# Counting levels by rows instead of columns

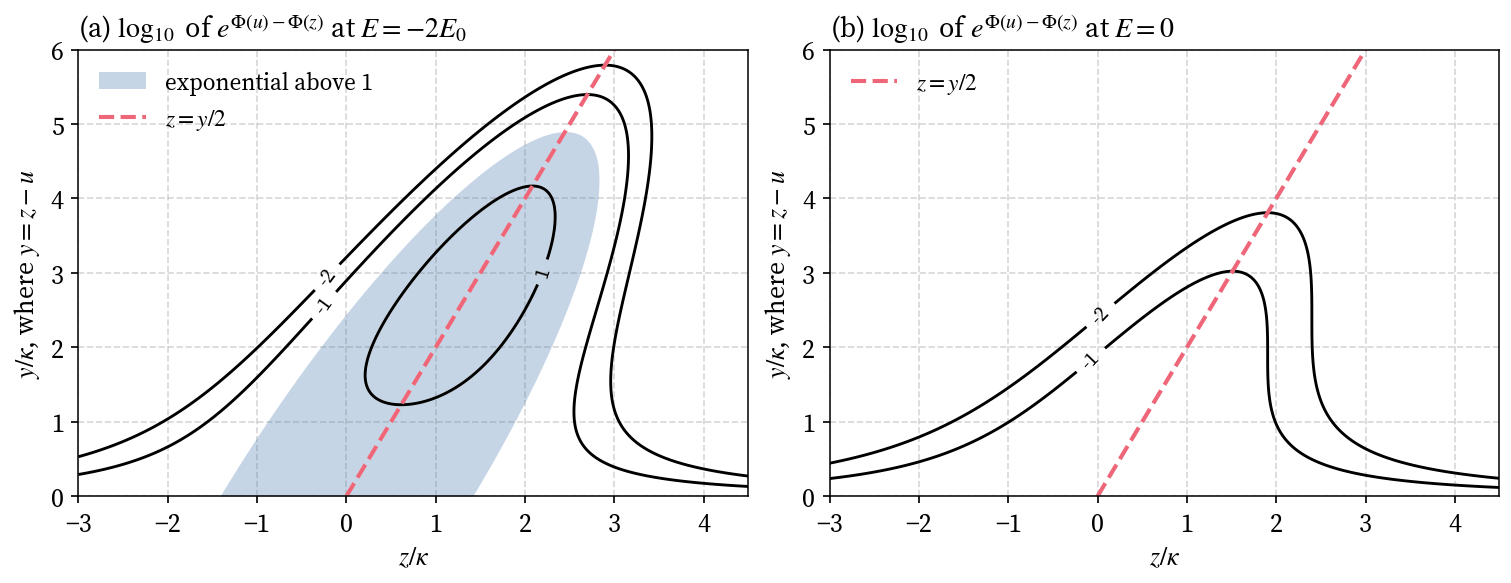

**Figure 1.** Contours of $\log_{10}e^{\Phi(u)-\Phi(z)}$ for a particle in a one-dimensional Gaussian white-noise potential, at (a) $E=-2E_0$ and (b) $E=0$, the mean potential. Here $z=\psi'/\psi$ is the logarithmic slope of the wavefunction, $u=z-y$ is an integration variable, and $\Phi(z)=\tfrac13(z/\kappa)^3+(E/E_0)(z/\kappa)$. The noise strength sets the inverse length $\kappa$; $E_0=\hbar^2\kappa^2/2m$ for mass $m$. Blue: exponential above 1. Dashed: $z=y/2$.

## A simpler direction of summation

The probability density of $z$ is $P(z)=(N/\kappa^3)\int_0^\infty e^{\Phi(z-y)-\Phi(z)}dy$, where $N$ is the number of levels below $E$ per unit length. Each value of $P$ therefore sums one vertical column of the map. Columns can be awkward: at $z=2.7\kappa$ in Fig. 1a, the exponential starts at 1, drops below 0.1, climbs back into the blue region and falls again. Rows are simpler. The two crossings of any contour with a horizontal line lie equally far from the dashed line, because in units of $\kappa$ the exponent is

$$-y\left(z-\frac y2\right)^2-\frac{y^3}{12}-\frac{E}{E_0}\,y .$$

At fixed $y$ this is a Gaussian in $z$, with a known area. Since the integrand is positive, summing rows first gives the same total as summing columns first. Total probability is 1, so the volume under the surface, in the scaled coordinates, equals $\kappa/N$: a large volume means few levels.

## The hill that makes levels rare

At $E=-2E_0$ most of that volume sits in one hill. The two feet of the blue region on the bottom axis mark where the mean drift of $z$ along the wire, $-z^2+2\kappa^2$, vanishes. Drift returns $z$ to the right foot and drives it away from the left one. The summit has $z$ at the right foot and $u$ at the left, so its height $y$ on the map is the distance between the feet. There the exponential is $e^{3.77}\approx43$. This is the barrier factor for noise to carry $z$ from its resting point past the point of escape, and each escape adds one node, hence one level, to the count.

The closed contour, where the exponential is 10, gives the volume. For a Gaussian hill of height $h$, it is $hA/\ln(h/10)$, with $A$ the area inside that contour. Treating the loop as a slanted ellipse, $A$ is $\pi/4$ times its vertical extent times its horizontal chord at mid-height; the values read from Fig. 1a give $A\approx3.5$. The volume is then $43\times3.5/1.47\approx100$, so $N\approx0.01\kappa$. The full integral gives $0.0093\kappa$. At $E=0$ the hill is gone, and $N$ rises to $0.201\kappa$.